\section*{How does the partial-wave error of H$^-$ respond when the problem is changed?}

\subsection*{Question}

I expand the $1s^2$ ground state of H$^-$ in products of orbitals with angular momenta $l\le L$, with a complete radial basis for each $l$, and I treat the electron repulsion to second order. My cutoff is $L=3$. How large is the energy error due to the missing partial waves? In which direction, and by how much, does it move under each of these changes?

\begin{enumerate}
\item[(a)] The cutoff is raised to $L=7$.
\item[(b)] The nuclear charge is raised to $Z=3$, which gives Li$^+$.
\item[(c)] The two electrons are bound to a donor in a semiconductor.
\item[(d)] The Coulomb attraction is replaced by a harmonic well.
\item[(e)] One electron is promoted to $2s$, with the spins still in a singlet.
\item[(f)] That excited singlet is turned into a triplet.
\end{enumerate}

For each change I would like a prediction by argument, followed by a calculation.

\subsection*{Answer}

For a singlet the error is set by the probability that the two electrons have the same radius, measured on a logarithmic scale. I first derive this law, then set up a variational calculation that does not use the limit of large $l$, and then apply both to the six changes.

\subsubsection*{Premises}

The electrons are nonrelativistic and the centre of force is fixed. Formulas are in atomic units (hartree, bohr), and numerical errors are converted to meV. The Hamiltonian is
\begin{equation}
H=H_0+\frac1{r_{12}},\qquad H_0=\sum_{i=1}^2\Big[-\tfrac12\nabla_i^2+v(r_i)\Big],\qquad v(r)=-\frac Zr .
\end{equation}
The unperturbed state $\psi_0(r_1,r_2)$ is real, normalised and built from $s$ orbitals. For $1s^2$ it is $\psi_0=(Z^3/\pi)e^{-Z(r_1+r_2)}$, with energy $E_0=-Z^2$; H$^-$ has $Z=1$. Measuring lengths in units of $1/Z$ turns $H$ into $Z^2$ times a Hamiltonian with unit nuclear charge and repulsion $1/(Zr_{12})$. The energy of order $n$ is therefore proportional to $Z^{2-n}$, which is the $1/Z$ expansion. Throughout, ``error'' means the error of the second-order term $E_2$.

The first-order function obeys $(H_0-E_0)\psi_1=(E_1-1/r_{12})\psi_0$. Let $\theta$ be the angle between the position vectors, $r_<$ and $r_>$ the smaller and the larger radius, and $s=r_</r_>$. Expand in Legendre polynomials:
\begin{equation}
\psi_1=\sum_l\chi_l(r_1,r_2)P_l(\cos\theta),\qquad \frac1{r_{12}}=\sum_l\frac{s^l}{r_>}P_l(\cos\theta).
\end{equation}
By the addition theorem, term $l$ consists of pairs of orbitals that both have angular momentum $l$. Since $H_0$ does not mix these terms, $E_2$ is a sum of independent increments $\varepsilon_l$. For $l\ge1$,
\begin{equation}\label{wave}
(H_l-E_0)\chi_l=-\frac{s^l}{r_>}\psi_0,\qquad
\varepsilon_l=\frac{16\pi^2}{2l+1}\iint\chi_l\,\frac{s^l}{r_>}\,\psi_0\,r_1^2r_2^2\,dr_1\,dr_2 ,
\end{equation}
where $H_l$ is $H_0$ with the centrifugal term $l(l+1)/2r_i^2$ for each electron. The lowest eigenvalue of $H_l$ is $-Z^2/(l+1)^2$, which lies above $E_0$. Hence $H_l-E_0$ is positive and each of these increments is negative. The truncated energy lies too high by
\begin{equation}
\Delta_L=-\sum_{l>L}\varepsilon_l>0 .
\end{equation}

\subsubsection*{The increments at large $l$}

Introduce
\begin{equation}
\nu=l+\tfrac12,\qquad r=\sqrt{r_1r_2},\qquad x=\nu\ln\frac{r_1}{r_2}.
\end{equation}
Then $s^l/r_>=e^{-|x|}/r$ and $r_1^2r_2^2\,dr_1dr_2=r^5\,dr\,dx/\nu$. The source in \eqref{wave} is thus confined to a layer around $r_1=r_2$ whose relative width is $1/\nu$. I take $\nu\to\infty$ at fixed $r$ and $x$, under the integral sign, and keep the leading power of $\nu$.

In wave $l$ the Laplacian of electron $i$ is $r_i^{-2}[(r_i\partial_i)^2+r_i\partial_i-l(l+1)]$, with $r_i\partial_i=\pm\nu\partial_x+\tfrac12r\partial_r$. Each electron therefore contributes $(\nu^2/2r^2)(1-\partial_x^2)$ at leading order, while $v$ and $E_0$ are of order $\nu^0$. For a singlet, $\psi_0$ tends to its contact value $g(r)=\psi_0(r,r)$. Equation \eqref{wave} becomes
\begin{equation}\label{layer}
\frac{\nu^2}{r^2}\,(1-\partial_x^2)\chi_l=-\frac{e^{-|x|}}{r}\,g(r).
\end{equation}
The solution that decays on both sides and has a continuous slope at $x=0$ is
\begin{equation}\label{sol}
\chi_l=-\frac{r\,g(r)}{2\nu^2}\,(1+|x|)\,e^{-|x|}.
\end{equation}

This function is the partial wave of the electron--electron cusp. Because $\tfrac12(\nabla_1^2+\nabla_2^2)r_{12}=2/r_{12}$, a term $\tfrac12r_{12}\psi_0$ in $\psi_1$ cancels the singularity of the repulsion in the first-order equation. The Legendre series of the distance is
\begin{equation}\label{F}
r_{12}=r_>\sum_lF_l(s)P_l(\cos\theta),\qquad F_l(s)=\frac{s^{l+2}}{2l+3}-\frac{s^l}{2l-1}.
\end{equation}
With $s=e^{-|x|/\nu}$ its coefficients become
\begin{equation}\label{rlim}
r_>F_l=\frac r2\Big[\frac{s^{\nu+1}}{\nu+1}-\frac{s^{\nu-1}}{\nu-1}\Big]\simeq-\frac r{\nu^2}(1+|x|)\,e^{-|x|},
\end{equation}
and multiplication by $g/2$ reproduces \eqref{sol}.

Insert \eqref{sol} into the integral in \eqref{wave} and use $\int_{-\infty}^\infty\tfrac12(1+|x|)e^{-2|x|}dx=\tfrac34$:
\begin{equation}\label{A}
\varepsilon_l\simeq-\frac{A}{(l+\frac12)^4},\qquad A=6\pi^2\int_0^\infty g(r)^2\,r^5\,dr .
\end{equation}
Of the four powers of $1/\nu$, one comes from the angular average of $P_l^2$, one from the width of the layer and two from the kinetic energy. Each $\nu^{-4}$ is the midpoint value of $\nu^{-4}$ on the interval from $l$ to $l+1$, so to leading order the sum over $l>L$ is an integral starting at $L+1$:
\begin{equation}\label{tail}
\Delta_L\simeq\frac{A}{3(L+1)^3}.
\end{equation}
For $1s^2$ the contact value is $g=(Z^3/\pi)e^{-2Zr}$, which gives
\begin{equation}\label{base}
A=6Z^6\,\frac{5!}{(4Z)^6}=\frac{45}{256},\qquad \Delta_L\simeq\frac{15}{256}\,(L+1)^{-3}.
\end{equation}
For H$^-$ at your cutoff this is 24.9 meV.

\subsubsection*{A rule for making predictions}

For an $s$ orbital $\phi_a$ define $p_a=4\pi r^3\phi_a^2$, the probability per unit $\ln r$. A doubly occupied orbital has $g=\phi_a^2$, and a singlet of two different orbitals has $g=\sqrt2\,\phi_a\phi_b$. Equation \eqref{A} then reads
\begin{equation}\label{p}
A_{aa}=\frac38\int p_a^2\,d\ln r,\qquad A_{ab}=\frac34\int p_a\,p_b\,d\ln r .
\end{equation}
Moving a distribution along the $\ln r$ axis leaves $A_{aa}$ unchanged, and compressing it raises $A_{aa}$. For estimates I replace each $p_a$ by the normal distribution in $\ln r$ with the same mean $\mu_a$ and standard deviation $\sigma_a$, which gives
\begin{equation}\label{est}
\int p_a\,p_b\,d\ln r\approx\frac{1}{\sqrt{2\pi(\sigma_a^2+\sigma_b^2)}}\exp\Big[-\frac{(\mu_a-\mu_b)^2}{2(\sigma_a^2+\sigma_b^2)}\Big].
\end{equation}

\subsubsection*{A variational calculation at finite $l$}

Since $H_l-E_0$ is positive, the Hylleraas principle holds in each wave $l\ge1$: every trial function $\chi$ in that wave satisfies
\begin{equation}
J[\chi]=\langle\chi|H_0-E_0|\chi\rangle+2\langle\chi|r_{12}^{-1}|\psi_0\rangle\ge\varepsilon_l .
\end{equation}
Take $\chi=c\,\eta\,\psi_0$ with $\eta=r_>F_l(s)P_l(\cos\theta)$, the partial wave of $r_{12}$ from \eqref{F}, and leave the linear coefficient $c$ free. Integration by parts gives
\begin{equation}
\langle\eta\psi_0|H_0-E_0|\eta\psi_0\rangle=\tfrac12\int\psi_0^2\,\big(|\nabla_1\eta|^2+|\nabla_2\eta|^2\big)\,d^3r_1\,d^3r_2 .
\end{equation}
The derivatives of $r_>F_l$ with respect to $r_<$ and $r_>$ are $F_l'$ and $F_l-sF_l'$. Both terms of $J$ then contain the same integral over $y=r_>$,
\begin{equation}\label{W}
W(s)=16\pi^2\int_0^\infty\psi_0(y,sy)^2\,y^5\,dy .
\end{equation}
Adding the regions $r_1>r_2$ and $r_1<r_2$ gives $J=c^2M+2cb$, with
\begin{equation}
M=\frac1{2l+1}\int_0^1W\Big[s^2F_l'^2+s^2(F_l-sF_l')^2+l(l+1)(1+s^2)F_l^2\Big]ds,
\end{equation}
\begin{equation}
b=\frac2{2l+1}\int_0^1W\,s^{l+2}F_l\,ds .
\end{equation}
The minimum is
\begin{equation}\label{var}
c=-\frac bM,\qquad \tilde\varepsilon_l=-\frac{b^2}{M}\ge\varepsilon_l .
\end{equation}
For $1s^2$ the weight is $W=30/(1+s)^6$, and numerical integration gives:

\begin{center}
\begin{tabular}{ccc}
$l$ & $c$ & $-\tilde\varepsilon_l\,\nu^4/A$\\ \hline
4 & 0.4569 & 0.9444\\
8 & 0.4873 & 0.9832\\
16 & 0.4966 & 0.9954\\
32 & 0.4991 & 0.9988
\end{tabular}
\end{center}

In the last row the variation has recovered both the cusp coefficient $1/2$ and the constant $45/256$ to better than one percent. I define the variational estimate $\tilde\Delta_L$ of the error as the sum of $-\tilde\varepsilon_l$ from $l=L+1$ to $l=11$, plus the leading-order value of $\Delta_{11}$ for the remainder. For H$^-$ at your cutoff it is 23.2 meV.

\subsubsection*{(a) A higher cutoff}

\emph{Prediction.} The added increments are negative, so the error falls. Going from $L=3$ to $L=7$ doubles $L+1$, and by \eqref{tail} the error is divided by 8, whatever the value of $A$.

\emph{Calculation.} Equation \eqref{base} gives 3.11 meV at the new cutoff. The variational estimate falls from 23.2 to 3.06 meV, a factor of 7.57. This factor is below 8 because the variational estimate falls short of the leading law by a larger fraction at the lower cutoff: their ratio is 0.931 there and 0.984 at the higher one.

\subsubsection*{(b) A larger nuclear charge}

\emph{Prediction.} Raising $Z$ shrinks the orbital without changing its shape. This moves $p_{1s}$ by $-\ln Z$ along the logarithmic axis, so by \eqref{p} the error stays the same. As a fraction of $|E_0|=Z^2$ it falls by a factor $Z^2$.

\emph{Calculation.} For Li$^+$ the prefactor $Z^6$ of $g^2$ is 729 times that of H$^-$, and $\int r^5e^{-4Zr}dr$ is smaller by the same factor. The charge cancels from \eqref{W} in the same way, so each $\tilde\varepsilon_l$ is unchanged as well. The leading-order error remains 24.9 meV, while its share of $|E_0|$ drops from 0.0916\,\% to 0.0102\,\%.

\subsubsection*{(c) A donor in a semiconductor}

Take a model semiconductor with one isotropic parabolic band and a singly charged donor. The assumed effective mass is $m=0.2$ in units of the electron mass. An assumed dielectric constant $\kappa=12$ screens both the attraction and the repulsion.

\emph{Prediction.} The orbital expands, but by (b) its size has no effect. In \eqref{layer} the kinetic operator acquires a factor $1/m$ and the source a factor $1/\kappa$, so $\chi_l$ acquires $m/\kappa$. The energy integral in \eqref{wave} contains the repulsion once more. The error should therefore fall by the factor $m/\kappa^2$, which is 1/720.

\emph{Calculation.} The Hamiltonian of the model is
\begin{equation}
H=\sum_{i=1}^2\Big[-\frac{\nabla_i^2}{2m}-\frac1{\kappa r_i}\Big]+\frac1{\kappa r_{12}} .
\end{equation}
In the length unit $\kappa/m$ bohr, equal to 3.18 nm, it is $m/\kappa^2$ times the Hamiltonian of H$^-$. The hartree is thus replaced by 37.8 meV. The model donor has a leading-order error of 0.0346 meV and a variational estimate of 0.0322 meV. Since $E_0$ scales by the same factor, the relative error equals that of H$^-$.

\subsubsection*{(d) A harmonic well}

Let $v=\tfrac12\omega^2r^2$, with both electrons in the orbital $(\omega/\pi)^{3/4}e^{-\omega r^2/2}$. The lowest eigenvalue of $H_l$ is now $(2l+3)\omega$, above $E_0=3\omega$ for $l\ge1$. The potential does not appear in \eqref{layer}, so \eqref{A} and \eqref{var} both carry over.

\emph{Prediction.} The frequency sets a length and therefore drops out, as $Z$ did. At small radius both the hydrogenic and the harmonic $p$ rise as $r^3$, but at large radius the Gaussian cuts off faster. The distribution in $\ln r$ is narrower, so the error should rise. The standard deviations of $\ln r$ are 0.628 for $1s$ and 0.483 for the Gaussian. By \eqref{est} the coefficient $A_{aa}$ varies as $1/\sigma_a$, which predicts a factor of 1.30.

\emph{Calculation.} With $g^2=(\omega/\pi)^3e^{-2\omega r^2}$, equations \eqref{A} and \eqref{W} give
\begin{equation}
A=\frac3{4\pi},\qquad W=\frac{16}{\pi(1+s^2)^3}.
\end{equation}
The leading-order error rises by a factor of 1.36, to 33.8 meV, for every $\omega$. The variational estimate rises to 31.6 meV.

\subsubsection*{(e) One electron promoted to $2s$}

By the scaling in (b) I may set $Z=1$. The orbitals and the singlet ($+$) and triplet ($-$) states are
\begin{equation}
\phi_{1s}=\frac{e^{-r}}{\sqrt\pi},\qquad \phi_{2s}=\frac{(2-r)e^{-r/2}}{4\sqrt{2\pi}},
\end{equation}
\begin{equation}
\psi_0^\pm=\frac{\phi_{1s}(r_1)\phi_{2s}(r_2)\pm\phi_{2s}(r_1)\phi_{1s}(r_2)}{\sqrt2}.
\end{equation}
The repulsion conserves exchange symmetry and total angular momentum, so it couples these states neither to each other nor to the degenerate $1s2p$ states. Their energy $E_0=-5/8$ lies below $-1/4$, so $H_l-E_0$ is still positive for $l\ge1$ and the bound \eqref{var} holds for these excited states too. The coefficient $E_2$ is defined by the unperturbed problem and applies to any $Z$; a bound excited state of H$^-$ is not presupposed.

\emph{Prediction.} Two effects compete in \eqref{p}: exchange doubles the prefactor, and the separation of the shells reduces the overlap. The centres $e^{\mu}$ of the $1s$ and $2s$ distributions lie at 1.26 and 5.33 bohr, and their standard deviations in $\ln r$ are 0.628 and 0.577. By \eqref{est} the overlap is 0.249 times that of $1s^2$. The separation therefore outweighs exchange, and the error should fall by a factor of about 0.498. The normal curves omit the $2s$ node at $r=2$, which lies between the two centres, where their product is concentrated. I therefore expect a factor below this estimate.

\emph{Calculation.} The contact value is $g=(2-r)e^{-3r/2}/4\pi$, so
\begin{equation}
A_+=\frac38\int_0^\infty r^5(2-r)^2e^{-3r}\,dr=\frac{10}{243}.
\end{equation}
The leading-order error is multiplied by 0.234 and becomes 5.83 meV. The weights \eqref{W} of the two states are
\begin{equation}\label{Wpm}
W_\pm=\tfrac14\Big[G(s,s;2+s)+G(1,1;1+2s)\pm2G\big(s,1;\tfrac32(1+s)\big)\Big],
\end{equation}
where
\begin{equation}
G(\alpha,\beta;\gamma)=\frac{4\cdot5!}{\gamma^6}-\frac{2\cdot6!\,(\alpha+\beta)}{\gamma^7}+\frac{7!\,\alpha\beta}{\gamma^8}.
\end{equation}
With $W_+$ the variational estimate is 5.34 meV, or 0.230 times that of the ground state. Both calculated factors lie below the estimate, as expected from the node.

\subsubsection*{(f) Triplet instead of singlet}

\emph{Prediction.} The triplet function is odd under $r_1\leftrightarrow r_2$, so $g=0$ and the $\nu^{-4}$ term disappears. Within the layer $\ln(r_1/r_2)$ is of order $1/\nu$, and so is $\psi_0$. The increment is quadratic in $\psi_0$ and therefore gains a factor of order $\nu^{-2}$. The error should fall below that of the excited singlet by a factor of order $(L+1)^{-2}$, which is 1/16 at your cutoff.

\emph{Calculation.} In the layer $\psi_0^-\simeq h(r)\,x/\nu$, where
\begin{equation}
h=\frac r{\sqrt2}\big(\phi_{1s}'\phi_{2s}-\phi_{1s}\phi_{2s}'\big)=\frac{r^2e^{-3r/2}}{16\pi}.
\end{equation}
Replacing $g$ by $hx/\nu$ in \eqref{layer} gives the solution
\begin{equation}
\chi_l=-\frac{r\,h(r)}{4\nu^3}\,x\,(1+|x|)\,e^{-|x|}.
\end{equation}
By \eqref{rlim} this is the partial wave of $\tfrac14r_{12}\psi_0^-$, so the cusp coefficient is halved. With $\int_{-\infty}^\infty\tfrac14x^2(1+|x|)e^{-2|x|}dx=\tfrac5{16}$, equation \eqref{wave} yields
\begin{equation}
\varepsilon_l\simeq-\frac B{(l+\frac12)^6},\qquad B=\frac{5\pi^2}2\int_0^\infty h^2r^5\,dr=\frac{175}{2916},\qquad \Delta_L\simeq\frac B{5(L+1)^5}.
\end{equation}
The variational calculation with $W_-$ from \eqref{Wpm} confirms the coefficient and the cusp: at $l=32$ it gives $-\tilde\varepsilon_l\nu^6/B=0.9953$ and $c=0.2487$. The ratio of the triplet error to the singlet error is
\begin{equation}
\frac{\Delta_L^-}{\Delta_L^+}\simeq\frac{3B}{5A_+}\,\frac1{(L+1)^2}=\frac7{8(L+1)^2}.
\end{equation}
At your cutoff the triplet error is 0.319 meV at leading order, and the variational estimate is 0.243 meV. Doubling $L+1$ now divides the leading-order error by 32 instead of 8.

\subsubsection*{The six responses}

Each entry is the factor that multiplies the second-order error. Rows (a) to (e) refer to the ground state of H$^-$ at $L=3$, and row (f) refers to the excited singlet at the same cutoff.

\begin{center}
\begin{tabular}{lccc}
Change & Predicted & Leading order & Variational\\ \hline
(a) cutoff $L=7$ & 1/8 & 0.125 & 0.132\\
(b) charge $Z=3$ & 1 & 1 & 1\\
(c) model donor & 1/720 & 1/720 & 1/720\\
(d) harmonic well & 1.30 & 1.36 & 1.36\\
(e) $1s2s$ singlet & below 0.498 & 0.234 & 0.230\\
(f) singlet to triplet & of order 1/16 & 0.0547 & 0.0455
\end{tabular}
\end{center}

Changes (b) to (e) leave the contact value $g$ nonzero, so they act through the prefactor and preserve the law $(L+1)^{-3}$. Change (f) makes $g$ vanish and replaces that law by $(L+1)^{-5}$.

The error $\Delta_L$ at leading order is plotted against $L+1$ on logarithmic axes, with $m=0.2$ and $\kappa=12$ for the donor. The singlets give parallel lines of slope $-3$, with H$^-$ and Li$^+$ sharing one, while the triplet falls with slope $-5$. The points are the variational estimates at $L=3$ and, for H$^-$, also at $L=7$; each lies a little below its line, with the largest relative gap for the triplet.

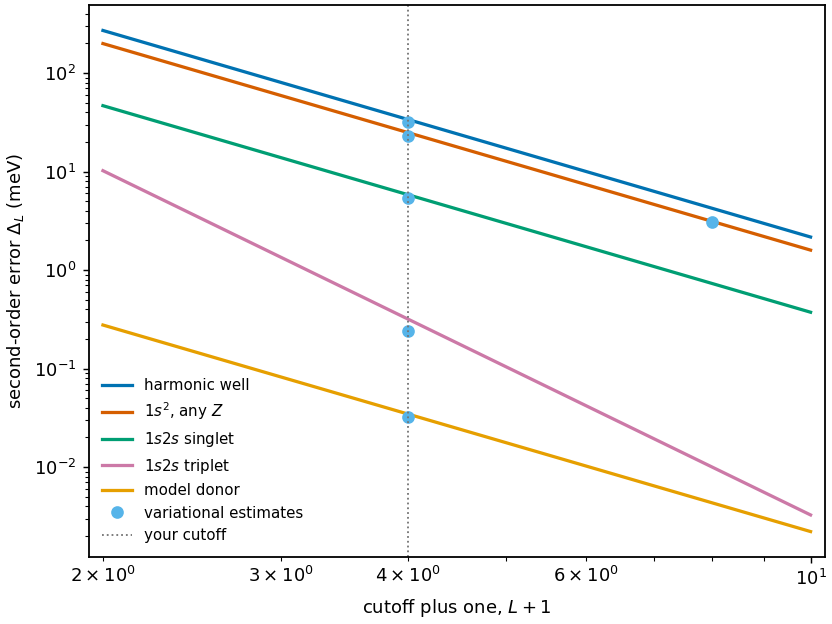

